# A gap component carried by its neighbours

Take a superconductor with a single phonon mode at 10 meV, coupling $\lambda=1.5$ and no Coulomb repulsion. At $T=1.4$ meV, insert a small trial gap into the linearised Eliashberg equation, take the output as the next input, and repeat. We keep three positive Matsubara frequencies $\omega_n$, with the mass renormalisation exact, and follow the component at the highest, $\omega_2$.

In symmetrised form a pass is $x\to Sx$. Here $x_n$ is the gap at $\omega_n$, scaled so that the matrix $S$ is symmetric and every $x_n$ starts at 1. The heights in panel (b) are therefore the $x_n$ themselves.

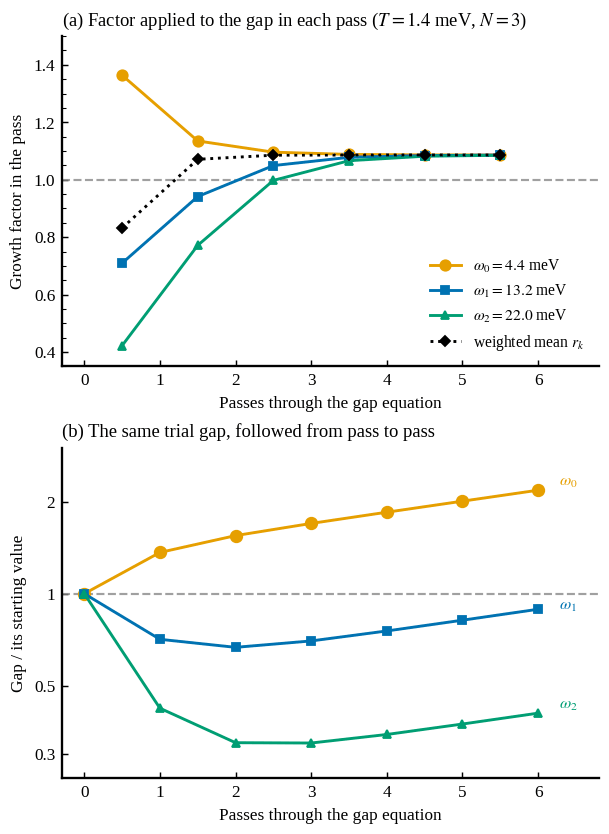

Follow the green triangles in (b). The first pass removes more than half of the component, and the second takes a further share. Then the curve flattens, and in (a) the corresponding triangle sits almost on the dashed line. From there the component grows.

Its own pairing cannot explain this. With $S_{22}=0.176$, an isolated $\omega_2$ component would lose over four fifths of its size in every pass. The rest is supplied from below, through $S_{20}=0.117$ and $S_{21}=0.129$. For the sixth pass, take the three heights at pass 5:

$$0.117\times2.0+0.129\times0.82+0.176\times0.375\approx0.23+0.11+0.07 .$$

More than half of the new $\omega_2$ component comes from $\omega_0$. Its recovery is driven: once it is small enough relative to $x_0$, the supply exceeds the loss. The three curves in (b) then run nearly parallel on the logarithmic scale, and their common factor approaches the largest eigenvalue $\rho$ of $S$.

How long before $\omega_2$ regains its starting value? Read the common factor $f$ at the right edge of (a) and the last green height, 0.41, in (b). Then $\ln(1/0.41)/\ln f$ gives about eleven further passes.

The stability question is settled far sooner. The black diamonds show the Rayleigh quotient

$$r_k=\frac{x^TSx}{x^Tx}\le\rho ,$$

which is the mean of the three growth factors with weights $x_n^2$. Entering the second pass, these weights are about 1.85, 0.50 and 0.18, so $\omega_0$ holds nearly three quarters of the total. Now compare the four markers of that pass in (a) with the dashed line. Two of the three components are still shrinking, yet the position of the diamond already proves $\rho>1$: the normal state is unstable.

The verdict also survives the restriction to three frequencies. Without Coulomb repulsion and with exact renormalisation, each added frequency enlarges $S$ without altering the existing block, and this can only raise $\rho$. An instability found with three frequencies is an instability of the full equation.